## How island density responds when adatoms stay in troughs

**Model.** Missing-row Pt(110) is represented by parallel troughs. Atoms land at random at a rate $F$ per trough site and hop to either neighbouring site of the same trough with equal probability. Two adatoms that meet form an immobile, stable island. An island captures every adatom that reaches it and occupies one site, whatever its size. Troughs exchange no atoms.

Lengths are counted in trough sites, so $N$ is the number of islands per site. The coverage is $\theta=Ft$, and a total hop rate $\Gamma$ gives $D=\Gamma/2$. Gaps between islands span many sites, seldom hold an adatom, and have a steady adatom density.

### The quarter-power law

In a gap of length $L$, $Dn''=-F$ with $n=0$ at both ends gives

$$n(x)=\frac{F\,x(L-x)}{2D},\qquad \int_0^L n\,dx=\frac{FL^3}{12D}.$$

A second atom lands at $y$. Let $P(u,v)$, with $u=x/L$ and $v=y/L$, be the probability that the two meet before either reaches an island. To leading order in $FL^3/D$, the nucleation rate per gap is

$$\omega=\int_0^L\!\!\int_0^L F\,n(x)\,P\,dx\,dy=c\,\frac{F^2L^4}{D},\qquad c=\frac12\int_0^1\!\!\int_0^1 g(u)\,P\,du\,dv,$$

where $g(u)=u(1-u)$. Thus $c$ is a pure number.

To find it, take $u<v$. There $P$ is harmonic, equal to 1 on $u=v$ and to 0 on $u=0$ and $v=1$. Consider the harmonic function on the whole square that equals 2 on $v=0$ and $u=1$, and 0 on the other two edges. Its sum with its mirror image in $u=v$ is 2 everywhere, so it equals 1 on the diagonal and coincides with $P$ for $u<v$. With $a_k=k\pi$,

$$P=\sum_{k\ \mathrm{odd}}\frac{8}{a_k\sinh a_k}\left[\sin a_ku\,\sinh a_k(1-v)+\sin a_kv\,\sinh a_ku\right].$$

Since $\nabla^2[g(u)g(v)]=-2[g(u)+g(v)]$, Green's identity on the triangle $u<v$, followed by integration term by term, gives

$$c=\frac14\int_0^1 g(u)^2\,(\partial_u-\partial_v)P\Big|_{v=u}du=\frac18-24\sum_{k\ \mathrm{odd}}\frac{\coth(a_k/2)}{a_k^5}=0.0391.$$

Now close the model by giving every gap the mean length $L=1/N$. Each nucleation adds one island, so

$$\frac{dN}{dt}=N\omega=\frac{cF^2}{DN^3},\qquad N=\left(\frac{4cF\theta}{D}\right)^{1/4},$$

for a density that starts from zero.

### Question

The reference deposition has $T=500$ K, $F=0.001$ s$^{-1}$ per site and $\theta=0.05$. The hop rate is $\Gamma=\nu e^{-E/k_BT}$, with assumed $\nu=10^{13}$ s$^{-1}$ and assumed $E=0.8$ eV. How does $N$ respond to each change?

1. $F$ is multiplied by 4 at fixed coverage.
2. $F$ is multiplied by 4 at fixed deposition time.
3. $T$ is raised to 550 K at fixed $F$ and $\theta$.
4. After change 3, which flux restores the original $N$ at the same coverage?

### Reasoning

**Change 1: $N$ rises.** A waiting adatom is more likely to be joined by another before it is captured. The nucleation rate at given $N$ grows as $F^2$, but the deposition time shrinks as $1/F$. Hence $N^4\propto F$.

**Change 2: $N$ rises more.** The deposition time no longer shrinks, so $N^4\propto F^2$ and $N\propto F^{1/2}$.

**Change 3: $N$ falls.** Faster adatoms reach islands sooner, which leaves fewer of them waiting for a partner. The density carries one quarter of the hopping barrier:

$$\frac{N_2}{N_1}=\left(\frac{D_1}{D_2}\right)^{1/4}=\exp\left[-\frac{E}{4k_B}\left(\frac1{T_1}-\frac1{T_2}\right)\right].$$

**Change 4: the flux must rise.** At fixed coverage $N$ depends on $F/D$, so $F$ must grow by the full factor $D_2/D_1$.

**Comparison with isotropic motion.** Let adatoms diffuse in two dimensions with constant capture numbers $\sigma$ for islands and $\sigma_1$ for adatom pairs, and let nearly all adatoms end at islands. Then $F=\sigma DnN$ and $dN/dt=\sigma_1Dn^2$, where densities are now per surface site. Integration gives $N^3=3\sigma_1F\theta/(\sigma^2D)$. The power is one third, so the same change in $F$ or $D$ moves $N$ by a larger factor.

### Calculation

The reference state has $D=4.32 \times 10^{4}$ sites$^2$ s$^{-1}$ and $N=0.00367$ per site, or a mean gap of 273 sites. The table gives the new density divided by the old one; the last column uses the same ratio $D_2/D_1$.

| Change | Troughs | Isotropic |
|---|---:|---:|
| 1. Flux up, fixed coverage | 1.41 | 1.59 |
| 2. Flux up, fixed time | 2 | 2.52 |
| 3. Temperature up | 0.656 | 0.570 |

For change 4, the flux must be multiplied by 5.41, to 0.00541 s$^{-1}$ per site. The quarter power thus turns a large change in mobility into a density reduction of 34.4 %, but compensation by flux requires the whole mobility factor.

How far must the flux rise before the hotter surface regains its original island density? The plot shows $N$ against $F$ in the troughs at 500 K and 550 K with the coverage held at 0.05, and also at 500 K with the deposition time held at 50 s. The 550 K curve climbs so slowly that it reaches the original $N$ only at 0.00541 s$^{-1}$ per site, while the fixed-time curve is the steepest of the three.

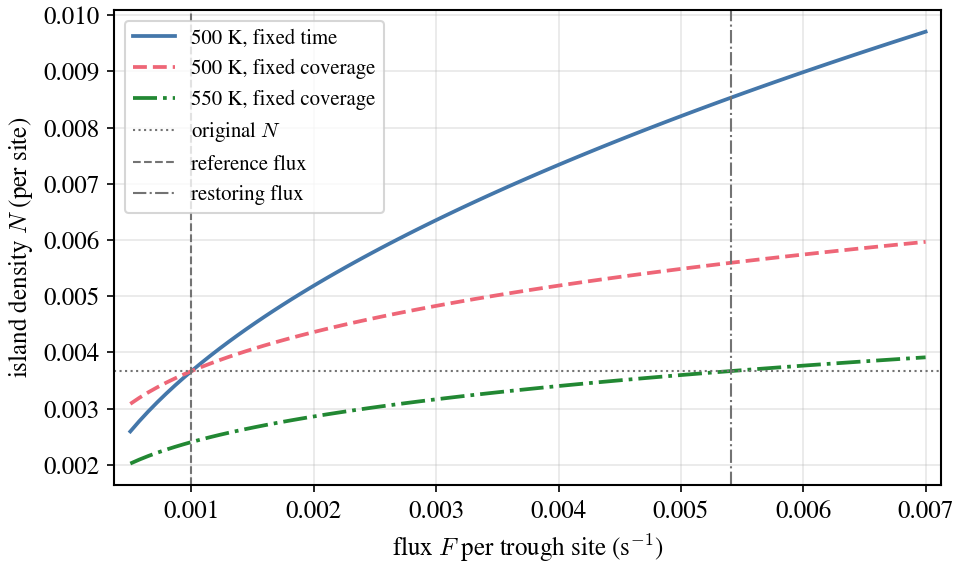

The premises can be checked within the model. The mean number of adatoms per gap, $FL^3/(12D)$, is 0.0391 in the reference state and stays below one tenth after every change. The slowest relaxation time of the adatom density, $L^2/(\pi^2D)$, stays below one hundredth of the deposition time.